# Wannier–Fourier interpolation: aliasing, limits and scaling

## What the mesh keeps

For orthonormal Wannier orbitals, let $H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R)$, with $\sum_{\mathbf R}\|H(\mathbf R)\|$ finite in the spectral norm. Take a Γ-centred $N_1\times N_2\times N_3$ mesh, with supercell vectors $\mathbf T$ generated by the $N_i\mathbf a_i$.

**Predict:** which hoppings become indistinguishable?

The mesh average of $e^{i\mathbf k\cdot\mathbf R}$ is 1 for supercell vectors and 0 for other lattice vectors, so

$$H_N(\mathbf R)\equiv\langle e^{-i\mathbf k\cdot\mathbf R}H(\mathbf k)\rangle_{\rm mesh}=\sum_{\mathbf T}H(\mathbf R+\mathbf T).$$

Set $w_{\mathbf R}=1/d$ in the closed Wigner–Seitz supercell, where $d$ counts equally short vectors $\mathbf R+\mathbf T$, and zero outside. Since $\sum_{\mathbf T}w_{\mathbf R+\mathbf T}=1$, the interpolant $\tilde H(\mathbf k)=\sum_{\mathbf R}w_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H_N(\mathbf R)$ obeys

$$\tilde H-H=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R)\sum_{\mathbf T\ne0}w_{\mathbf R+\mathbf T}\,(e^{i\mathbf k\cdot\mathbf T}-1).$$

**Predict:** where does this vanish?

On the mesh $e^{i\mathbf k\cdot\mathbf T}=1$, so interpolation is exact there. Elsewhere the triangle inequality gives

$$\|\tilde H-H\|\le2\sum_{\mathbf R}(1-w_{\mathbf R})\|H(\mathbf R)\|.$$

By Weyl's inequality, this also bounds each ordered eigenvalue's error.

## A graphene model

Take a honeycomb lattice with bond length $b$, primitive vectors of length $a=\sqrt3\,b$ at 60°, and cell area $A=\sqrt3\,a^2/2$. Assume that all matrix elements connect opposite sublattices:

$$h(\mathbf R)=-te^{-(r-b)/\lambda},\qquad r=|\mathbf R+\boldsymbol\tau|,\qquad\boldsymbol\tau=(\mathbf a_1+\mathbf a_2)/3,$$

with $t>0$. For $\mathbf R=m\mathbf a_1+n\mathbf a_2$, $r^2/b^2=3(m^2+mn+n^2+m+n)+1$. The π bands are $\pm|f|$, with $f=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}h(\mathbf R)$. The same argument gives

$$|\tilde f-f|\le B=2\sum_{\mathbf R}(1-w_{\mathbf R})|h(\mathbf R)|.$$

On an $N\times N$ mesh, dimensional analysis makes $B/t$ a function of $N$ and $s=b/\lambda$.

## Short range

For $N=6$ the cell holds 31 interior vectors, six edge midpoints ($d=2$) and six corners ($d=3$).

**Predict:** which bonds dominate as $s\to\infty$?

The shortest with $w<1$ are $(m,n)=(-3,0)$ and $(0,-3)$, at $r=\sqrt{19}\,b$. Next comes the corner $(-2,-2)$, at $5b$. Hence

$$B=2te^{-(\sqrt{19}-1)s}\left[1+\tfrac23e^{-(5-\sqrt{19})s}+\dots\right].$$

The correction's exponent sets a crossover at $\lambda_1=(5-\sqrt{19})b$. With $\theta_i=\mathbf k\cdot\mathbf a_i$, the first pair gives

$$\tilde f-f\simeq-ite^{-(\sqrt{19}-1)s}(\sin3\theta_1+\sin3\theta_2).$$

At $\theta_1=\theta_2=\pi/6$ its modulus reaches $B$ asymptotically, so the factor 2 cannot be lowered.

## Long range

**Predict:** what fraction of $S=\sum_{\mathbf R}|h|$ does the cell retain as $s\to0$?

Poisson summation over reciprocal vectors gives

$$S=te^s\frac{2\pi\lambda^2}{A}\sum_{\mathbf G}\frac{\cos(\mathbf G\cdot\boldsymbol\tau)}{(1+G^2\lambda^2)^{3/2}},$$

where nonzero $\mathbf G$ contribute at relative order $s^3$. At fixed $N$, $\sum w|h|=N^2t[1+O(s)]$, so

$$\frac{B}{2S}=1-\frac{\lambda_2^2}{\lambda^2}+O(s^3),\qquad\lambda_2=N\sqrt{\frac{A}{2\pi}}.$$

Beyond the crossover $\lambda_2$, the retained fraction falls as $\lambda^{-2}$.

Dividing $\sum w|h|$ by the Poisson sum for $S$, here taken through five shells of nonzero $\mathbf G$, gives the retained fraction $1-B/(2S)$, plotted against $\lambda$ for $N=6$ and an assumed $b=0.14$ nm. It stays near 1 at short range and approaches $\lambda_2^2/\lambda^2$ from below at long range. The two limits meet at $\lambda_2=0.540$ nm, where the cell already retains less than half of $S$.

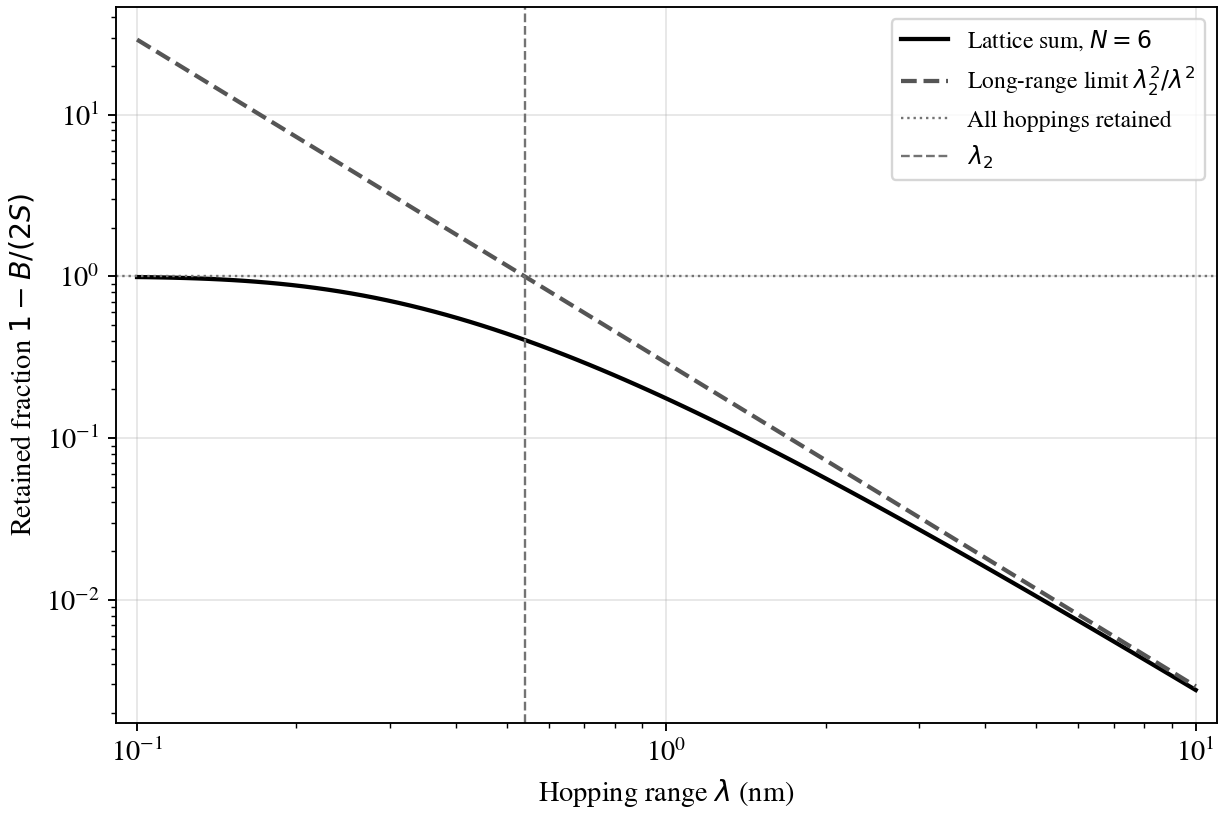

## Mesh size

For $N=1$, $\tilde f=f(0)$ and the interpolated bands are flat at $\pm S$.

**Predict:** how does $B$ fall as $N\to\infty$ at fixed $\lambda$?

At distance $x$ beyond an edge and $y$ along it from its midpoint, $r\simeq Na/2+x+y^2/(Na)$, up to the fixed offset $\boldsymbol\tau$. The $x$ sum converges and the Gaussian $y$ sum grows as $\sqrt N$, so

$$\ln(B/t)=-\frac{Na}{2\lambda}+\tfrac12\ln N+O(1).$$

The exponential's crossover lies at $N\sim2\lambda/a$.

## Numbers for the 6×6 mesh

Assume $t=3$ eV, $b=0.14$ nm and $\lambda=0.05$ nm. This range lies below both $\lambda_1=0.0898$ nm and $\lambda_2=0.540$ nm.

| Model quantity | meV |
|---|---|
| Bound $B$ | 0.743 |
| Its leading short-range term | 0.494 |
| Modulus of $\tilde f-f$ at $\theta_1=\theta_2=\pi/6$ | 0.654 |
| Twice the hopping moduli summed strictly outside the cell | 0.130 |

**Predict:** can the bound omit boundary vectors?

It cannot: the third entry exceeds the fourth.